How many tiers minimise random wiring in a stacked chip?

Question

I have 1000000 gates to spread over m equal square tiers, built monolithically. Crossing from one tier to the next costs as much wire as h gate pitches, and in my case h = 1. If the wires join random pairs of gates, which m gives the shortest mean wire? How does the answer scale with the number of gates N and with h, and when does stacking stop paying?

Answer

For N/m ≫ 1 and a large optimum m, the best number of tiers is m₀ = N^(1/3) h^(−2/3), and the mean wire is then close to h m₀ = (N h)^(1/3) gate pitches. Your case gives m₀ = 100. The derivation also shows where this law ends.

The model

Each gate occupies one square pitch, so a tier has side √(N/m) pitches. Wires run parallel to the tier edges and vertically, by the shortest such route. The vertical connections take no area. The two ends of a wire are drawn independently and uniformly.

Along one edge of length a, two uniform points are on average a/3 apart. Two edge directions give (2/3)√(N/m).

For the tiers, a separation of k occurs in 2(m − k) of the m² ordered pairs. The mean separation is therefore Σ 2k(m − k)/m² = (m − 1/m)/3, with k running from 1 to m − 1. In gate pitches the mean wire length is

ℓ(m) = (2/3)√(N/m) + (h/3)(m − 1/m).

Dimensional analysis

The problem contains two lengths, the gate pitch p and the vertical cost H per tier. The physical length divided by p can thus depend only on N, m and h = H/p. The model reduces this further. Put m = m₀x and ε = 1/m₀² = h^(4/3) N^(−2/3). Since √(N/m₀) = h m₀,

ℓ = (h m₀/3) [2/√x + x − ε/x].

Apart from its scale, the curve depends on the single number m₀, that is, on √N/h = m₀^(3/2).

The optimum for large m₀

Setting the derivative to zero gives x² + ε = √x. At ε = 0 the solution is x = 1. With x = 1 + δ, the first-order terms are 2δ + ε = δ/2, so δ = −2ε/3. Hence

m* ≈ m₀ − 2/(3m₀)
ℓ* ≈ h m₀ − h/(3m₀).

The second line needs no shift of x, because 2/√x + x is stationary at x = 1. To leading order, two thirds of the optimum length is in-plane and one third is vertical.

The minimum is shallow: at ε = 0 the second derivative of the bracket is 3/2, so near x = 1 the length is h m₀[1 + (x − 1)²/4].

Compared with a single tier, where ℓ(1) = (2/3)√N, the best stack has the length ratio (3/2)/√m₀ to leading order. At fixed h this falls as N^(−1/6).

Few tiers and many tiers

Factoring out the larger term gives two forms of the same length.

For m ≪ m₀:
ℓ = (2/3)√(N/m) [1 + (1/2)(m/m₀)^(3/2) (1 − 1/m²)].
The length falls as m^(−1/2), and the vertical wiring is the correction.

For m₀ ≪ m ≪ N:
ℓ = (hm/3) [1 + 2(m₀/m)^(3/2) − 1/m²].
The length rises in proportion to m, and the in-plane wiring gives the leading correction.

The two contributions are equal when x^(3/2) − ε/√x = 2. To first order in ε this gives m = 2^(2/3) m₀ + 2^(1/3)/(3m₀). The crossover therefore lies above the optimum.

The mean wire length falls to a broad minimum and then rises, and its in-plane and vertical parts cross to the right of that minimum. The curves show ℓ(m) and these two parts in the uniform-area model, with N = 1000000 and h = 1 held fixed.

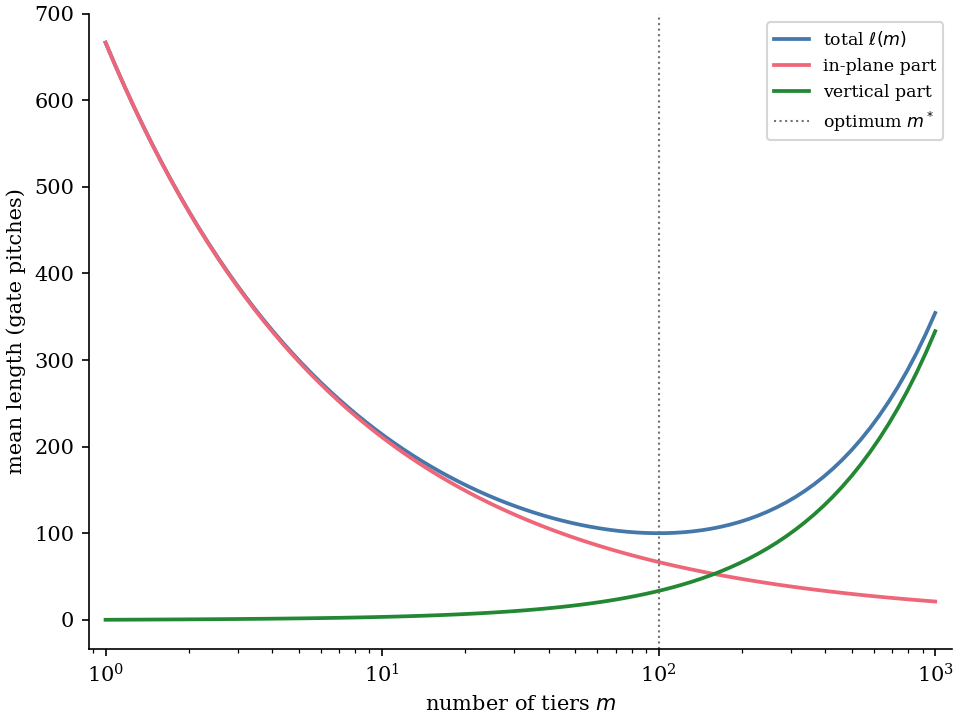

Large h, or small N: one tier

The derivative can be written as 3ℓ′ = (1 + 1/m²)[h − Q(m)], with Q = √(Nm)/(m² + 1). For m ≥ 1, Q falls steadily, because d ln Q/d ln m = 1/2 − 2m²/(m² + 1) ≤ −1/2. Since Q(1) = √N/2, there are two cases:

• If h < √N/2, there is one minimum, at some m > 1.
• If h ≥ √N/2, equivalently N ≤ 4h², adding tiers lengthens the mean wire.

Just below this threshold, expanding √N/h = m^(3/2) + m^(−1/2) about m = 1 gives m* ≈ 1 + (√N/h − 2).

Whole tiers move the switch. Two tiers beat one when ℓ(2) < ℓ(1), which means h < (4/3)(1 − 1/√2)√N. At or above that value one tier is the best whole number, since ℓ has a single minimum on m ≥ 1.

Small h: the gate grid matters

As h falls, m₀ grows and each tier shrinks to a side of h m₀ = (N h)^(1/3) pitches. The uniform-area average then has to give way to gates on an n × n grid, with n = √(N/m). The tier sum applies to each edge as well, so

ℓ_grid = (2/3)(n − 1/n) + (h/3)(m − 1/m).

I treat m and n as continuous here. The new term adds −2κ√x to the bracket, with κ = (N h)^(−2/3). The first-order condition becomes (3/2)δ + ε − κ = 0, so

m* ≈ m₀ [1 + (2/3)(κ − ε)].

Because κ/ε = 1/h², the grid correction is the larger one for h < 1 and the finite-tier correction is the larger one for h > 1. At h = 1 they cancel. The optimum is then m = n = N^(1/3), a cube of gates, with length n − 1/n.

The stationary condition on the grid is

h = √m (N + m) / [√N (m² + 1)].

Its right side has logarithmic slope 1/2 + m/(N + m) − 2m²/(m² + 1). For N > 1 and 1 < m < N this is negative, since the first two terms sum to less than 1 and the last exceeds 1. The ends m = N and m = 1 therefore mark three regimes:

• h ≤ 2N/(N² + 1): one gate per tier, a vertical column.
• h between the two limits: a stack with 1 < m* < N.
• h ≥ (N + 1)/(2√N): a single tier.

For large N the column limit is hN = 2. Just above it, with m = Ny, the condition becomes hN = y^(−3/2)(1 + y), whose slope at y = 1 is −2. Thus m* ≈ N[1 − (hN − 2)/2].

Numbers for your chip

With N = 1000000 and h = 1, the uniform-area formula gives these mean lengths in gate pitches:

m = 1: 667
m = 10: 214
m = 100: 99.997
m = 1000: 354

• The continuous minimum is at m* = 99.993. The best whole number is 100, because ℓ(100) is below ℓ(99) and the curve rises beyond m*.
• The in-plane part there is 66.7 pitches and the vertical part 33.3 pitches. They become equal at m = 159.
• The mean wire is 6.67 times shorter than on one tier.
• The length stays within 10% of its minimum from m = 51.6 to m = 182.
• On the gate grid the optimum is a cube with 100 gates along each edge and a mean length of 99.99 pitches.
• At this N, two tiers stop beating one at h = 391. The continuous optimum reaches one tier at h = 500, and the column regime begins below h = 2.00 × 10⁻⁶.

So 100 tiers minimise the mean random-pair wire in this model. If you can build fewer, the range above tells you how far you can go down before the mean wire grows by 10%.